# Flux period of a spin-channel interferometer at $\nu=2$

At filling factor $\nu=2$, two spin-resolved edge channels, outer (o) and inner (i), run in the same direction along a GaAs mesa. Between two spin mixers, a gate sets $\nu=1$ beneath a rectangle of depth $w=$ 1000 nm and length $\ell=$ 500 nm along the edge. The outer channel stays at the edge, while the inner one detours around the rectangle. With their separation elsewhere set to zero, $A=w\ell$ and $\Delta L=L_o-L_i=-2w$.

The model takes free, coherent electrons with equal velocity $v$, and mixers and paths independent of energy and field. $E$ is measured from the chemical potential, $e>0$, and $B>0$ points out of the plane. Mixer $j$ switches channels with probability $T_j=1-R_j$. In the basis (o, i),

$$S_1=\begin{pmatrix}\sqrt{R_1}&-\sqrt{T_1}\\ \sqrt{T_1}&\sqrt{R_1}\end{pmatrix},\quad S_2=\begin{pmatrix}\sqrt{R_2}&\sqrt{T_2}\\-\sqrt{T_2}&\sqrt{R_2}\end{pmatrix}.$$

What field step $\Delta B$ separates neighbouring conductance maxima?

## Wrong attempt: the answer below is false

1. At $\nu=2$ the electron density is $2eB/h$, so each electron occupies a flux $h/2e$.
2. Hence the interference phase advances by $2\pi$ per flux $h/2e$.
3. The period is $\Delta B_{\rm wrong}=h/(2eA)=$ 4.14 mT.

## Symptom

An electron gains the phase $-(e/\hbar)\int\mathbf A\cdot d\mathbf l$ along its path. Over the claimed period, the phase between the two paths changes in magnitude by $e\,\Delta B_{\rm wrong}A/\hbar=\pi$. A maximum becomes a minimum, so this step isn't a period.

## Faulty line

Line 2 is at fault. Flux per electron counts occupied states in both filled spin-split Landau levels; the interference phase belongs to one electron of charge $-e$.

## Mended derivation

Electrons keep the mesa interior on their right. The loop out along o and back along i is therefore clockwise, $\oint\mathbf A\cdot d\mathbf l=-BA$, and the flux phase is $+eBA/\hbar$. With other constant phases set to zero,

$$\varphi_o-\varphi_i=2\pi\frac{BA}{\phi_0}+\frac{E\,\Delta L}{\hbar v},\qquad \phi_0=\frac he.$$

The amplitude from o to o is $\sqrt{R_1R_2}\,e^{i\varphi_o}+\sqrt{T_1T_2}\,e^{i\varphi_i}$. Its squared modulus is

$$P=T_1T_2+R_1R_2+2\sqrt{T_1R_1T_2R_2}\cos(\varphi_o-\varphi_i).$$

Bias the outer source, ground the other contacts and collect the outer channel. In linear response at temperature $\Theta$, $G=(e^2/h)\int P\,(-\partial f/\partial E)\,dE$, where $f$ is the Fermi function. Put $u=E/k_B\Theta$ and $a=k_B\Theta|\Delta L|/(\hbar v)$. The sine part is odd and vanishes, leaving

$$J=\int_{-\infty}^{\infty}\frac{e^{iau}}{4\cosh^2(u/2)}\,du.$$

Shifting the contour by $2\pi i$ encloses the pole at $i\pi$, with residue $-ia\,e^{-\pi a}$. Thus $(1-e^{-2\pi a})J=2\pi a\,e^{-\pi a}$, and

$$J=\frac{x}{\sinh x},\qquad x=\pi a=\frac{\pi k_B\Theta|\Delta L|}{\hbar v}.$$

The visibility, $(G_{\max}-G_{\min})/(G_{\max}+G_{\min})$, is

$$\mathcal V=\frac{2\sqrt{T_1R_1T_2R_2}}{T_1T_2+R_1R_2}\,\frac{x}{\sinh x}.$$

## Size of the error

The correct period is $\Delta B=h/(eA)=$ 8.27 mT, twice the wrong value.

For $\Theta=$ 0.2 K, assumed $v=$ 10⁵ m/s and assumed $T_1=T_2=$ 0.5, the model gives $x=$ 1.65 and $\mathcal V=$ 0.660. One wrong period above a maximum, the false answer predicts $G=$ 0.830 $e^2/h$; the mended result gives 0.170 $e^2/h$.

$G$ is plotted against the field measured from a shared maximum, for the mended and the false period, with $w=$ 1000 nm, $\ell=$ 500 nm, $\Theta=$ 0.2 K, $v=$ 10⁵ m/s and $T_1=T_2=$ 0.5 held fixed. At $\Delta B_{\rm wrong}$ the false curve is back at a maximum while the mended one is at its minimum. The mended curve first returns to a maximum at $\Delta B$.

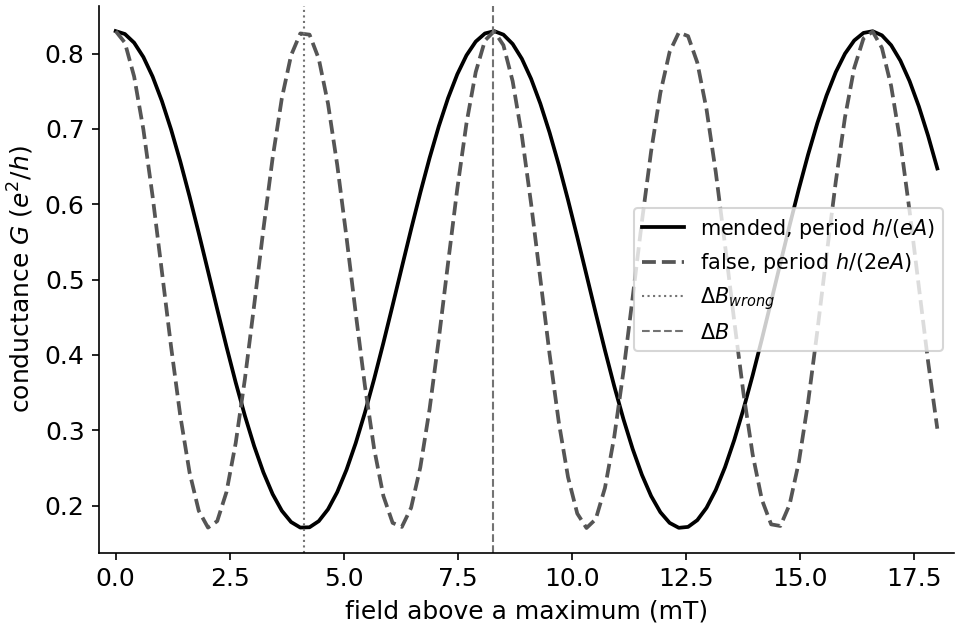

